\section*{Dose delay caused by an unbroken interfacial oxide}

\textbf{Problem.} Phosphorus diffuses at $850\,^\circ\mathrm{C}$ for $t_0=60\,\mathrm{min}$ from polysilicon, through a chemically grown oxide, into initially undoped silicon ($x>0$). Assume these model parameters, to which all results refer:
\begin{itemize}
\item uniform, constant source concentration $c_0=10^{20}\,\mathrm{cm^{-3}}$;
\item constant diffusivity in the substrate $D=10^{-15}\,\mathrm{cm^2/s}$;
\item oxide thickness $d=1\,\mathrm{nm}$;
\item oxide permeability $P=10^{-16}\,\mathrm{cm^2/s}$ (diffusivity in the oxide times the oxide/silicon partition coefficient, taken equal at both faces).
\end{itemize}
The oxide stays unbroken, has a steady linear profile and stores no dopant. Find (a) the dose $Q$ at $t_0$ and the perfect-contact dose $Q_0$, (b) the long-time limit of $Q_0-Q$, (c) the extra time needed to reach $Q_0(t_0)$.

\textbf{Solution.} With $c_s=c(0,t)$ and $k=P/d$, the flux through the oxide is $k(c_0-c_s)$. Hence
\begin{equation}
\partial_t c=D\,\partial_x^2c,\qquad -D\,\partial_xc\big|_{x=0}=k(c_0-c_s),
\end{equation}
with $c(x,0)=0$ and $c(\infty,t)=0$. Define $H=k/D$, $\tau=D/k^2$ and $u=H\sqrt{Dt}=\sqrt{t/\tau}$.

Laplace transform in time (overbar, variable $s$): $\bar c=\bar c_s e^{-qx}$, $q=\sqrt{s/D}$. The boundary condition $Dq\bar c_s=k(c_0/s-\bar c_s)$ gives
\begin{equation}
\bar c_s=\frac{c_0H}{s(q+H)},\qquad \bar Q=\int_0^\infty\bar c\,dx=\frac{\bar c_s}{q}.
\end{equation}
Perfect contact ($H\to\infty$) gives $\bar Q_0=c_0/(sq)$, so $Q_0=2c_0\sqrt{Dt/\pi}$. Subtracting, $\bar Q_0-\bar Q=\bar c_s/H$. With $a=\tau^{-1/2}$,
\begin{equation}
\bar c_s=c_0\left[\frac1s-\frac{1}{\sqrt s\,(\sqrt s+a)}\right].
\end{equation}
The last fraction is the transform of $f(a\sqrt t)$, where
\begin{equation}
f(u)=e^{u^2}\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2uy}\,dy.
\label{eq:f}
\end{equation}
Therefore
\begin{equation}
c_s=c_0[1-f(u)],\qquad Q_0-Q=\frac{c_s}{H},
\label{eq:deficit}
\end{equation}
\begin{equation}
Q=\frac{c_0}{H}\left[e^{H^2Dt}\operatorname{erfc}\bigl(H\sqrt{Dt}\bigr)-1+2H\sqrt{\frac{Dt}{\pi}}\right].
\label{eq:dose}
\end{equation}

(a) The scales are
\begin{equation}
\begin{aligned}
k&=P/d=1.00 \times 10^{-9}\,\mathrm{cm/s},\\
1/H&=D/k=1.00 \times 10^{-6}\,\mathrm{cm},\\
\tau&=D/k^2=1000\,\mathrm{s}=16.7\,\mathrm{min}.
\end{aligned}
\end{equation}
At $t_0$, $u_0=\sqrt{t_0/\tau}=1.90$ and $f(u_0)=0.267$, so $c_s=7.33 \times 10^{19}\,\mathrm{cm^{-3}}$ and
\begin{equation}
\begin{aligned}
Q_0&=2.14 \times 10^{14}\,\mathrm{cm^{-2}},\\
Q&=Q_0-7.33 \times 10^{13}\,\mathrm{cm^{-2}}=1.41 \times 10^{14}\,\mathrm{cm^{-2}}.
\end{aligned}
\end{equation}
The substrate receives $66\,\%$ of the perfect-contact dose.

(b) By the integral in \eqref{eq:f}, $f$ falls monotonically from $1$ to $0$. Expanding $e^{-y^2}$ gives $f=1/(\sqrt\pi\,u)+O(u^{-3})$ at large $u$. The deficit \eqref{eq:deficit} thus rises to
\begin{equation}
\lim_{t\to\infty}(Q_0-Q)=\frac{c_0D}{k}=1.00 \times 10^{14}\,\mathrm{cm^{-2}}.
\end{equation}
At $t_0$ it has reached $73\,\%$ of this limit.

(c) Set $Q(t_1)=Q_0(t_0)$ and $u_1=\sqrt{t_1/\tau}$. Equation \eqref{eq:dose} becomes
\begin{equation}
u_1+\frac{\sqrt\pi}{2}f(u_1)=u_0+\frac{\sqrt\pi}{2}.
\label{eq:root}
\end{equation}
The root is unique because $dQ/dt=kc_0f>0$. Numerically $u_1=2.60$, so $t_1=\tau u_1^2=113\,\mathrm{min}$: a delay of $53.0\,\mathrm{min}$.

For $t_0\gg\tau$ the left side of \eqref{eq:root} is $u_1+1/(2u_1)+O(u_1^{-3})$. Squaring both sides gives
\begin{equation}
t_1-t_0=\sqrt{\pi\tau t_0}-\left(1-\frac{\pi}{4}\right)\tau+O(\tau^2/t_0).
\end{equation}
The two explicit terms give $52.5\,\mathrm{min}$ here. The dose deficit saturates, while the delay keeps growing as $\sqrt{t_0}$.

The diffusion time $t$ is varied in the plot of $Q_0$, $Q$ and their difference, with $c_0$, $D$ and $k$ fixed at the values above ($\tau=16.7\,\mathrm{min}$). The vertical gap between the two dose curves is the deficit, which slowly approaches $c_0D/k=1.00 \times 10^{14}\,\mathrm{cm^{-2}}$ from below. The horizontal gap is the delay: it is $t_1-t_0=53.0\,\mathrm{min}$ at the level $Q_0(t_0)$ and widens at higher doses.

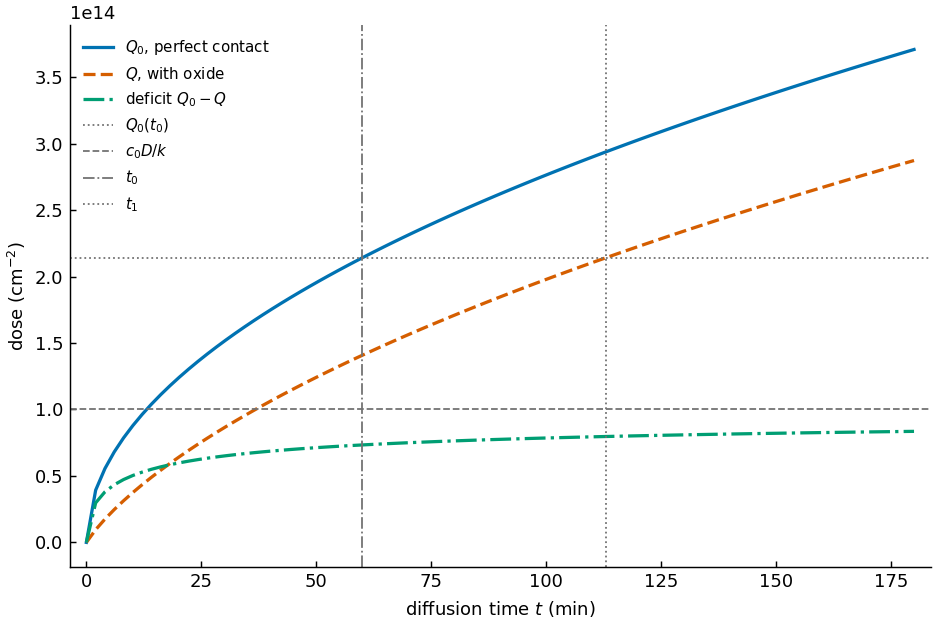

